# Reading voltage from a field plot

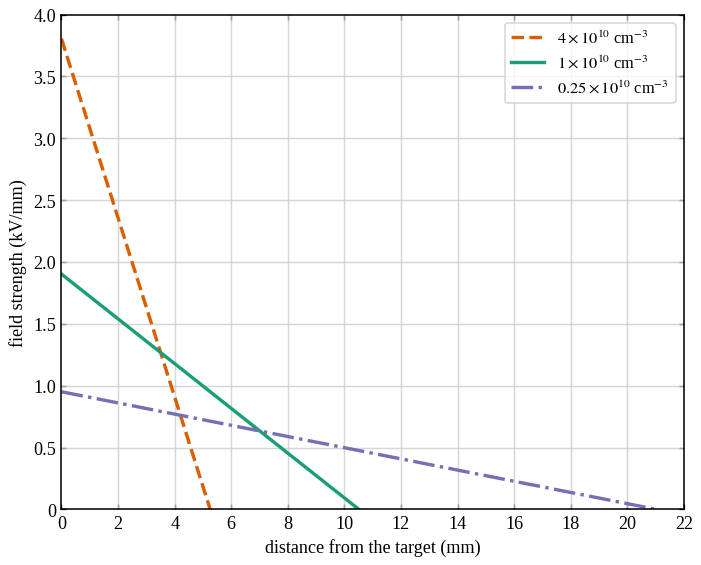

A flat target in a uniform hydrogen plasma is suddenly made strongly negative. Electrons are driven away, leaving a layer of bare positive ions. The lines give the calculated field in this layer for three ion densities, before the ions have had time to move.

The applied voltage is not plotted, but it is there as an area. Field times distance is voltage, so each full grid cell, 2 mm wide and 0.5 kV/mm high, is worth 1 kV. Piece together the cells under the solid line, then those under either of the others: each triangle holds about ten. All three targets are 10 kV below the plasma.

Part of a triangle gives a local potential. The area to the right of any point is the voltage still separating that point from the plasma. Take the crossing of the dashed and dash-dotted lines. The field is the same in both layers, and so is the height of the two triangles that remain, but their bases are very different. Half of base times height gives roughly 0.4 kV for the dense layer and 6.4 kV for the dilute one. The ratio, 16, is the inverse ratio of the densities: with less charge per millimetre, the same field takes proportionally farther to die away.